# Edge contact to a 2D semiconductor: current per width is not current per area

**Task.** A Pt edge injects holes into a single layer of WSe₂ along a contact of width $W$. Find the saturation current $I$ and the temperature power that belongs in the Richardson plot.

**Conventions.** The $x$ axis lies in the layer and points from the edge into the channel, $y$ runs along the edge, and $z$ is normal to the layer. Hole energies count downwards from the Pt Fermi level, and $e>0$. The barrier $\Phi$ is the hole energy of the band edge at the top of the lateral barrier. The degeneracy $g$ counts spins and valleys together. The current per width is $J=I/W$, in A/m; a current per area is written $j$, in A/m².

**Premises.**

- The band is parabolic with isotropic mass $m$, and the layer has one occupied subband.
- At the barrier top, Pt fills the states with $v_x>0$ according to its own Fermi level.
- All these holes enter the channel, none return, and none tunnel below the barrier top.
- $\Phi$ does not depend on temperature or bias.

**Inputs.** The temperature is $T=$ 300 K and the width is $W=$ 500 nm. The model parameters are assumed: $m=$ 0.45 $m_e$, $g=$ 2 and $\Phi=$ 0.3 eV. The lattice constant of 2H-WSe₂ is $c=$ 12.96 Å (compiled value at 300 K, arXiv:1605.07067). A 2H cell holds two layers, so one layer is assigned the thickness $t=c/2=$ 0.648 nm.

## Wrong attempt (do not use)

**Step 1.** For a three-dimensional band with the same $g$, $m$ and $\Phi$, thermionic emission gives the current per area

$$j=\frac{2\pi g e m (k_BT)^2}{h^3}\,e^{-\Phi/k_BT}.$$

**Step 2.** The edge of the layer has the area $Wt$, so the current per width is

$$J_{\text{wrong}}=j\,t=\frac{2\pi g e m t (k_BT)^2}{h^3}\,e^{-\Phi/k_BT}.$$

**Step 3.** With the inputs above, $I_{\text{wrong}}=J_{\text{wrong}}W=$ 1.44 × 10⁻¹⁰ A. The Richardson plot is to show $\ln(J/T^2)$ against $1/T$.

Both the current and the plot are wrong.

## The symptom

The units give no warning: A/m² times m is A/m. The speed of the holes does.

In equilibrium with Pt, the two-dimensional band at the barrier top would hold the sheet density

$$p=g\int\frac{dk_x\,dk_y}{(2\pi)^2}\,e^{-\Phi/k_BT-\hbar^2(k_x^2+k_y^2)/2mk_BT}=\frac{2\pi g m k_BT}{h^2}\,e^{-\Phi/k_BT}.$$

Dividing the wrong current by $ep$ gives the speed with which this density feeds the channel:

$$\frac{J_{\text{wrong}}}{ep}=\frac{k_BT\,t}{h}.$$

The mass has dropped out, and the thickness along $z$ sets a speed along $x$. Neither can be right. The thermal spread of $k_x$ scales as $\sqrt{mk_BT}/\hbar$ and $v_x=\hbar k_x/m$, so the speed must scale as $\sqrt{k_BT/m}$ and cannot contain $t$.

## The faulty line

The fault is in Step 2, $J=j\,t$. Step 1 holds for its three-dimensional band, but its $j$ contains a sum over a continuum of $k_z$. Multiplied by $t$, that sum contributes the factor

$$t\int_{-\infty}^{\infty}\frac{dk_z}{2\pi}\,e^{-\hbar^2k_z^2/2mk_BT}=\frac{t}{\lambda},\qquad \lambda=\frac{h}{\sqrt{2\pi mk_BT}}.$$

The layer has one subband, whose energy is already included in $\Phi$. Its factor is 1, not $t/\lambda$. Here $\lambda=$ 6.42 nm, so the wrong line counts 0.101 of a state where there is one.

One may still define an average current per area, $J/t$. This division changes the units but not the power of $T$, and it does not turn $J$ into the three-dimensional $j$.

## Mended derivation

Count the holes that cross a line parallel to the edge at the barrier top:

$$J=g e\int_{-\infty}^{\infty}\frac{dk_y}{2\pi}\int_0^{\infty}\frac{dk_x}{2\pi}\,\frac{\hbar k_x}{m}\,f(\varepsilon),\qquad \varepsilon=\Phi+\frac{\hbar^2(k_x^2+k_y^2)}{2m}.$$

The occupation is $f=1/(e^{\varepsilon/k_BT}+1)$. Replacing it by $e^{-\varepsilon/k_BT}$ raises $f$ by the relative amount $e^{-\varepsilon/k_BT}$, which is at most $e^{-\Phi/k_BT}=$ 9.1 × 10⁻⁶. The integral then factorises.

Along $x$, the velocity cancels the density of states:

$$\int_0^{\infty}dk_x\,\frac{\hbar k_x}{m}\,e^{-\hbar^2k_x^2/2mk_BT}=\frac{k_BT}{\hbar}.$$

Along $y$, a Gaussian remains:

$$\int_{-\infty}^{\infty}dk_y\,e^{-\hbar^2k_y^2/2mk_BT}=\frac{\sqrt{2\pi mk_BT}}{\hbar}.$$

With $(2\pi\hbar)^2=h^2$ the product is

$$\boxed{J=\frac{g e\sqrt{2\pi m}\,(k_BT)^{3/2}}{h^2}\,e^{-\Phi/k_BT}}$$

The $x$ integral supplies one power of $T$ and the $y$ integral half a power. There is no $k_z$ integral to supply the other half, so the Richardson plot shows $\ln(J/T^{3/2})$ against $1/T$, with slope $-\Phi/k_B$.

The speed test now succeeds: $J/(ep)=\sqrt{k_BT/2\pi m}$, which has the required scaling and no thickness.

## Size of the error

**Current.** The two laws differ by the factor

$$\frac{J}{J_{\text{wrong}}}=\frac{\lambda}{t},$$

which is 9.90 here. The wrong current is too small.

**Barrier from one current.** Suppose the mended $J$ is the measured current, and the wrong law is solved for the barrier. The result is

$$\Phi_{\text{one}}=\Phi-k_BT\ln\frac{\lambda}{t},$$

which is too low by 59.3 meV.

**Barrier from a $T^2$ plot.** The slope does not depend on $t$, but the surplus half power of $T$ remains. At a temperature $T$ the local slope gives $\Phi-k_BT/2$. A line through two points at $T_1=$ 250 K and $T_2=$ 350 K gives

$$\Phi_{\text{plot}}=\Phi-\frac{k_B}{2}\,\frac{\ln(T_2/T_1)}{1/T_1-1/T_2},$$

which is too low by 12.7 meV.

Both barriers extracted with the wrong law fall further below $\Phi$ as the temperature rises, and the one from a single current is always the lower of the two. The curves show $\Phi_{\text{one}}$ and the local-slope value $\Phi-k_BT/2$ against $T$, with the mended $J$ taken as the measured current and $\Phi=$ 0.3 eV, $m=$ 0.45 $m_e$ and $t=$ 0.648 nm held fixed.

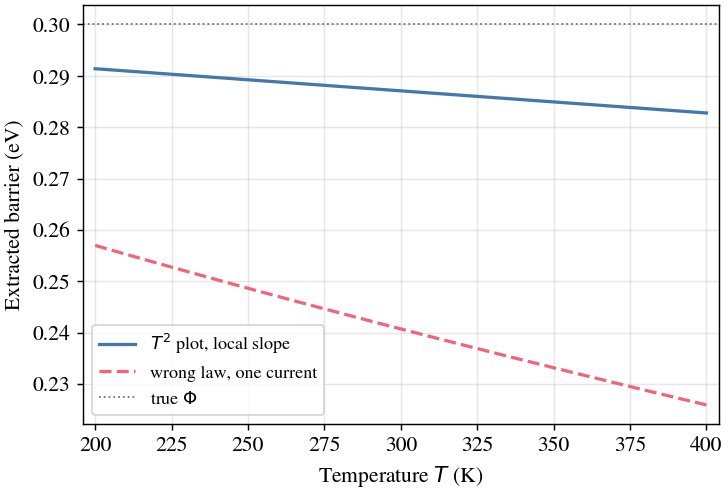

| Quantity | Wrong law | Mended law |
|---|---|---|
| $J$ at 300 K (A/m) | 2.88 × 10⁻⁴ | 0.00285 |
| $I$ at 300 K (A) | 1.44 × 10⁻¹⁰ | 1.42 × 10⁻⁹ |
| $J/(ep)$ (m/s) | 4050 | 4.01 × 10⁴ |
| Barrier from one current (eV) | 0.241 | 0.3 |
| Barrier from two temperatures (eV) | 0.287 | 0.3 |

These numbers belong to the model with the assumed $m$, $g$ and $\Phi$; they are not measured properties of a Pt–WSe₂ contact.

**Rule for the notebook.** Before choosing a Richardson law, write down which components of $\mathbf k$ are summed. For thermionic emission over a fixed barrier into a parabolic band with Boltzmann occupation, summing $k_x$ and $k_y$ gives a current per width whose prefactor carries $T^{3/2}$. For the same kind of band in three dimensions, summing $k_x$, $k_y$ and $k_z$ gives a current per area whose prefactor carries $T^2$.